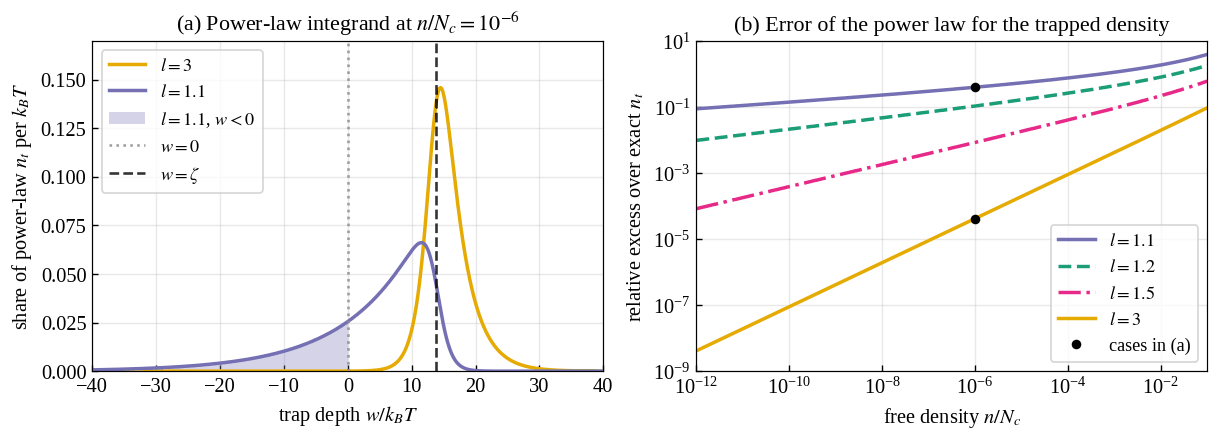

**Problem.** An insulator has traps distributed in depth $w$ below the band edge as $e^{-w/k_BT_t}$, for $w>0$ only. The traps are in thermal equilibrium with nondegenerate free electrons of density $n$. With $l=T_t/T>1$ and band density of states $N_c$, the usual power law for the trapped density is $n_t\propto(n/N_c)^{1/l}$. To obtain it, one extends the integral over depth from $w=0$ down to $w=-\infty$, which adds traps that do not exist.

1. For $l=1.1$ and $n/N_c=10^{-6}$, find the resulting error in $n_t$ from panel (a).
2. How dilute must the free electrons be for this error to fall to 10%?
3. The yellow curve has a false tail too. How high is it at $w=0$?

**Solution.**

**1.** The false traps are the shaded region. Far to the left of the quasi-Fermi level (dashed line, $w=\zeta$), the occupation falls as $e^{(w-\zeta)/k_BT}$, while the trap density rises towards smaller $w$ as $e^{-w/lk_BT}$. Their product is an exponential tail with decay length

$$\frac{l}{l-1}\,k_BT=11\,k_BT .$$

The shaded area is therefore 11 times the height $h$ at which the blue curve meets the dotted line. Reading $h$ there gives $f=11h\approx0.28$.

Each curve in (a) has unit total area, so $f$ is a fraction of the *power-law* result. The exact density is the remaining $1-f$, and the relative excess is

$$\frac{f}{1-f}\approx\frac{0.28}{0.72}\approx0.39 .$$

The upper black marker in (b) confirms it.

**2.** A 10% excess means $f=0.1/1.1=0.091$. Lowering $n$ moves $\zeta$ deeper and carries the peak away from $w=0$, but the long tail shrinks slowly: $f\propto(n/N_c)^{1-1/l}=(n/N_c)^{1/11}$. The density must drop by

$$\left(\frac{0.28}{0.091}\right)^{11}\approx2\times10^{5},$$

to $n/N_c\approx4\times10^{-12}$. Follow the blue curve in (b) left to the $10^{-1}$ gridline to check this. Cutting the error about fourfold costs more than five decades of density.

**3.** Panel (a) cannot show this height, but panel (b) can supply it. For $l=3$ the decay length is only $1.5\,k_BT$. The lower marker gives an excess of about $4\times10^{-5}$, which is so small that it equals $f$. Hence

$$h\approx\frac{4\times10^{-5}}{1.5}\approx3\times10^{-5},$$

roughly a thousandth of one vertical grid interval in (a).

**Result.** Both cases have the same $n/N_c$ and the same $\zeta$, yet their errors differ by four orders of magnitude. The condition for extending the integral is thus $(n/N_c)^{1-1/l}\ll1$, up to a factor of order one for these $l$: the band edge must lie many *tail lengths* from the quasi-Fermi level, not merely many $k_BT$.